# Why is the interband conductivity of a Weyl node linear in frequency, and what changes for an anisotropic cone?

## Question

I have seen the interband optical conductivity of $N$ Weyl nodes written as $\mathrm{Re}\,\sigma=Ne^2\omega/(24\pi\hbar v)$, and I cannot reproduce the factor $24\pi$. How does it follow from the Hamiltonian, and how do doping and temperature enter?

I would also like to model ZrTe₅ as a cone with three different velocities. What replaces $v$ for light polarized along each of the axes $a$, $b$ and $c$?

## Answer

The linear law follows from the golden rule. The number of resonant states grows as $\omega^2$, the squared coupling at fixed electric field falls as $1/\omega^2$, and each transition absorbs $\hbar\omega$. The derivation below keeps three different velocities throughout, so the isotropic formula comes out as a special case.

### Premises and conventions

I use SI units, the electron charge is $-e$, and $\omega>0$.

1. The electrons are independent and do not scatter. Near each node, with $\mathbf k$ measured from that node, their Hamiltonian is
$$H=\chi\hbar\,(v_xk_x\tau_x+v_yk_y\tau_y+v_zk_z\tau_z).\tag{1}$$
Here the $\tau_i$ are Pauli matrices acting on the two bands, $\chi=\pm1$ is the chirality, and the velocities $v_i$ are positive. The cone has no tilt and no gap.
2. There are $N$ nodes, all at energy zero, with the same velocities and principal axes. Each band of (1) is nondegenerate, so spin is included in $N$. A fourfold Dirac point, made of two uncoupled nodes of opposite chirality, counts as $N=2$.
3. Equation (1) holds for all states that are resonant at the frequency considered. The resonant states of different nodes are distinct, and no other band absorbs at this frequency.
4. The occupations are thermal, $f(E)=1/[e^{(E-\mu)/k_BT}+1]$. The chemical potential $\mu$ is measured from the nodes and is the value at the temperature $T$.
5. The electric field is uniform, so transitions conserve $\mathbf k$. It is treated in linear response, with transition rates given by Fermi's golden rule.

For a field $\mathcal E_0\cos\omega t$ along $x$, the current in phase with the field is $\mathrm{Re}\,\sigma_{xx}\,\mathcal E_0\cos\omega t$. The time average of current times field, which is the absorbed power per volume, is therefore

$$P=\tfrac12\,\mathrm{Re}\,\sigma_{xx}\,\mathcal E_0^2.\tag{2}$$

Calculating $P$ from transition rates then gives the conductivity.

### Step 1: Bands and projectors

Define a vector with the dimension of energy, $q_i=\hbar v_ik_i$, with length $E=|\mathbf q|$ and direction $\mathbf n=\mathbf q/E$. Then $H=\chi E\,\mathbf n\cdot\boldsymbol\tau$. Since $(\mathbf n\cdot\boldsymbol\tau)^2=1$, the eigenvalues are $\pm E$, and the projectors on the upper and lower states are

$$\Pi_\pm=|\pm\rangle\langle\pm|=\tfrac12\,(1\pm\chi\,\mathbf n\cdot\boldsymbol\tau).\tag{3}$$

A transition at fixed $\mathbf k$ costs $2E$. A photon of energy $\hbar\omega$ thus takes an electron from $-\hbar\omega/2$ to $+\hbar\omega/2$.

### Step 2: Absorbed power

Represent the field by the vector potential $A_x=-(\mathcal E_0/\omega)\sin\omega t$, for which $-\partial_tA_x=\mathcal E_0\cos\omega t$. Minimal coupling replaces $\hbar\mathbf k$ by $\hbar\mathbf k+e\mathbf A$. Because (1) is linear in $\mathbf k$, the whole perturbation is

$$H'=\chi ev_xA_x\tau_x=-\frac{\chi ev_x\mathcal E_0}{2i\omega}\,\tau_x\left(e^{i\omega t}-e^{-i\omega t}\right).$$

The term with $e^{-i\omega t}$ drives absorption, and the other drives stimulated emission. Matrix elements within one band connect states of equal energy, so they give no absorption at $\omega>0$. Between the bands, the golden rule gives the same rate in both directions:

$$W=\frac{2\pi}{\hbar}\left(\frac{ev_x\mathcal E_0}{2\omega}\right)^2|\langle+|\tau_x|-\rangle|^2\,\delta(2E-\hbar\omega).$$

With $f_\pm=f(\pm E)$, the Pauli principle weights upward transitions by $f_-(1-f_+)$ and downward ones by $f_+(1-f_-)$. The net upward rate is $W(f_--f_+)$. Multiply it by $\hbar\omega$, sum over states with the measure $d^3k/(2\pi)^3$ per volume, and divide by $\mathcal E_0^2/2$ as (2) requires. One node then contributes

$$\mathrm{Re}\,\sigma^{(1)}_{xx}=\frac{\pi e^2v_x^2}{\omega}\int\frac{d^3k}{(2\pi)^3}\,|\langle+|\tau_x|-\rangle|^2\,(f_--f_+)\,\delta(2E-\hbar\omega).\tag{4}$$

### Step 3: The matrix element

A product of two interband matrix elements can be written as a trace over projectors:

$$M_{ij}=\langle-|\tau_i|+\rangle\langle+|\tau_j|-\rangle=\mathrm{Tr}\,(\Pi_-\tau_i\Pi_+\tau_j).$$

Insert (3) and use the Pauli traces

$$\mathrm{Tr}\,\tau_i\tau_j=2\delta_{ij},\qquad\mathrm{Tr}\,\tau_i\tau_j\tau_l=2i\epsilon_{ijl},$$

$$\mathrm{Tr}\,\tau_l\tau_i\tau_r\tau_j=2(\delta_{li}\delta_{rj}-\delta_{lr}\delta_{ij}+\delta_{lj}\delta_{ir}).$$

The term without $\mathbf n$ gives $\delta_{ij}/2$. The two terms linear in $\mathbf n$ give $-i\chi\epsilon_{ijl}n_l$ together, with a sum over $l$. The quadratic term gives $\delta_{ij}/2-n_in_j$. Hence

$$M_{ij}=\delta_{ij}-n_in_j-i\chi\,\epsilon_{ijl}n_l.\tag{5}$$

In particular $|\langle+|\tau_x|-\rangle|^2=1-n_x^2$. This is independent of $\chi$, so all $N$ nodes contribute equally to $\mathrm{Re}\,\sigma_{xx}$.

### Step 4: The momentum integral

In $\mathbf k$ space the resonant states lie on an ellipsoid with semiaxes $\omega/(2v_i)$. In $\mathbf q$ space they lie on a sphere, and the measure becomes

$$d^3k=\frac{E^2\,dE\,d\Omega}{\hbar^3v_xv_yv_z},$$

where $d\Omega$ is the solid angle of $\mathbf n$. The matrix element depends on the direction and the remaining factors depend on $E$, so the integral separates.

By symmetry each $n_i^2$ has the average $1/3$ over the sphere. The angular part is therefore

$$\int d\Omega\,(1-n_x^2)=\frac{8\pi}{3}.$$

For the radial part use $\delta(2E-\hbar\omega)=\tfrac12\delta(E-\hbar\omega/2)$:

$$\int_0^\infty dE\,E^2(f_--f_+)\,\delta(2E-\hbar\omega)=\frac{(\hbar\omega)^2}{8}\,G,$$

$$G=f(-\hbar\omega/2)-f(\hbar\omega/2).$$

Putting both into (4) gives

$$\mathrm{Re}\,\sigma^{(1)}_{xx}=\frac{\pi e^2v_x^2}{\omega}\cdot\frac{1}{8\pi^3\hbar^3v_xv_yv_z}\cdot\frac{8\pi}{3}\cdot\frac{\hbar^2\omega^2}{8}\,G=\frac{e^2\omega}{24\pi\hbar}\,\frac{v_x}{v_yv_z}\,G.\tag{6}$$

This is the origin of the $24\pi$. The velocity factor is $v_x^2$ from the coupling, divided by $v_xv_yv_z$ from the measure.

### Step 5: The occupation factor

Set $u=\hbar\omega/(2k_BT)$ and $m=\mu/(k_BT)$. Over a common denominator,

$$G=\frac{1}{1+e^{-u-m}}-\frac{1}{1+e^{u-m}}=\frac{2e^{-m}\sinh u}{1+e^{-2m}+2e^{-m}\cosh u}.$$

Multiplying numerator and denominator by $e^m/2$ gives

$$G=\frac{\sinh u}{\cosh u+\cosh m}.\tag{7}$$

### Result

Summing (6) over the nodes gives, under premises 1 to 5,

$$\boxed{\;\mathrm{Re}\,\sigma_{xx}(\omega)=\frac{Ne^2\omega}{24\pi\hbar}\,\frac{v_x}{v_yv_z}\,\frac{\sinh\dfrac{\hbar\omega}{2k_BT}}{\cosh\dfrac{\hbar\omega}{2k_BT}+\cosh\dfrac{\mu}{k_BT}}\;}\tag{8}$$

The $yy$ and $zz$ components follow by cyclic permutation of the velocities. For $v_x=v_y=v_z=v$ the velocity factor is $1/v$, and (8) is the formula in the question multiplied by $G$.

**Doping and temperature.** Equation (7) is even in $\mu$, so electron and hole doping with the same $|\mu|$ give the same spectrum. At $\mu=0$ it reduces to $G=\tanh(\hbar\omega/4k_BT)$. For general $\mu$ it can be rewritten as

$$G=\frac{1}{1+e^{|m|-u}}-\frac{1}{1+e^{|m|+u}}.\tag{9}$$

As $T\to0$ at fixed $\omega$ and $\mu$, the second term vanishes and the first becomes a unit step $\Theta$:

$$\mathrm{Re}\,\sigma_{xx}\to\frac{Ne^2\omega}{24\pi\hbar}\,\frac{v_x}{v_yv_z}\,\Theta(\hbar\omega-2|\mu|).$$

Below the step, the final state is already full if $\mu>0$, and the initial state is empty if $\mu<0$. Above it, the conductivity follows a straight line that extrapolates to the origin and has a slope independent of $\mu$.

At finite temperature the second term of (9) is smaller than $e^{-|m|}$. The first rises from $1/10$ to $9/10$ as $u-|m|$ goes from $-\ln9$ to $\ln9$. For $|\mu|\gg k_BT$ the edge therefore has the width

$$\Delta(\hbar\omega)=4\ln9\;k_BT.\tag{10}$$

**Polarization.** For a field along a real unit vector $\mathbf s$, the factor $v_x^2M_{xx}$ in (4) becomes $\sum_{ij}s_is_jv_iv_jM_{ij}$. The antisymmetric part of (5) cancels in this sum, and $n_in_j$ averages to zero for $i\ne j$. The absorption is then governed by $\sum_is_i^2\,\mathrm{Re}\,\sigma_{ii}$, so the three principal components determine it for every linear polarization.

All three share the factor $G$. Their edges coincide, and their ratios are independent of frequency, doping and temperature:

$$\mathrm{Re}\,\sigma_{xx}:\mathrm{Re}\,\sigma_{yy}:\mathrm{Re}\,\sigma_{zz}=v_x^2:v_y^2:v_z^2.\tag{11}$$

**Velocities from slopes.** Define $S_i=\mathrm{Re}\,\sigma_{ii}/(\omega G)$. In the product $S_yS_z$ the velocities $v_y$ and $v_z$ cancel, leaving

$$v_x=\frac{Ne^2}{24\pi\hbar\sqrt{S_yS_z}},\tag{12}$$

and likewise for the other axes. The three slopes thus fix the three ratios $v_i/N$, and $N$ has to be supplied separately.

### Numerical illustration: a three-axis model for ZrTe₅

Assume a single Dirac point, so that $N$ = 2, and identify its principal axes $x,y,z$ with $a,b,c$. Assume the velocities $v_a$ = 5.0 × 10⁵ m/s, $v_b$ = 5.0 × 10⁴ m/s and $v_c$ = 2.0 × 10⁵ m/s, and a chemical potential $\mu$ = 15 meV. These are round model parameters, and the results below belong to the model; they are not measured properties of ZrTe₅.

At $T$ = 20 K the thermal energy is 1.72 meV, so $m$ = 8.70. The edge lies at $2\mu$ = 30 meV, and its width from (10) is 15.1 meV. Equations (7) and (8) give:

| $\hbar\omega$ (meV) | $G$ | $\mathrm{Re}\,\sigma_{aa}$ (S/cm) | $\mathrm{Re}\,\sigma_{bb}$ (S/cm) | $\mathrm{Re}\,\sigma_{cc}$ (S/cm) |
|---|---|---|---|---|
| 20 | 0.0521 | 5.11 | 0.0511 | 0.818 |
| 30 | 0.5000 | 73.6 | 0.736 | 11.8 |
| 40 | 0.9479 | 186 | 1.86 | 29.8 |
| 60 | 0.9998 | 294 | 2.94 | 47.1 |

For the last row, premise 3 requires the cone to be linear out to $\omega/(2v_i)$, which is 0.0912 nm⁻¹ along $a$, 0.912 nm⁻¹ along $b$ and 0.228 nm⁻¹ along $c$.

In the first row, Pauli blocking removes more than nine tenths of the absorption. In the last row, the conductivities are within one percent of their straight lines. The slopes of these lines against photon energy, $S_i/\hbar$, are 4.90, 0.0490 and 0.785 S/cm per meV along $a$, $b$ and $c$. In every row the three conductivities stand in the ratio 100 : 1 : 16, which is the ratio of the squared velocities required by (11).

The conductivity $\mathrm{Re}\,\sigma_{aa}$ from (8) is plotted against photon energy at $T$ = 5, 20 and 60 K, with $\mu$ held at 15 meV, together with the straight line $S_a\omega$. Pauli blocking suppresses the absorption below $2\mu$ = 30 meV; heating broadens this edge, but well above it every curve approaches the same line through the origin. By (11), the spectra along $b$ and $c$ have the same shape and differ only in vertical scale.

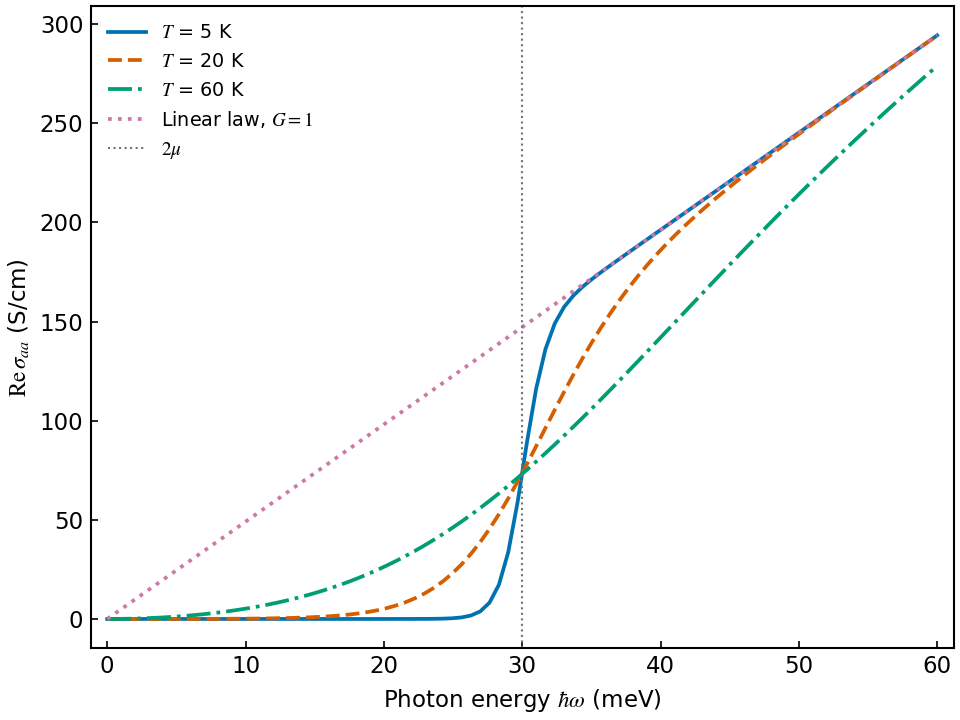

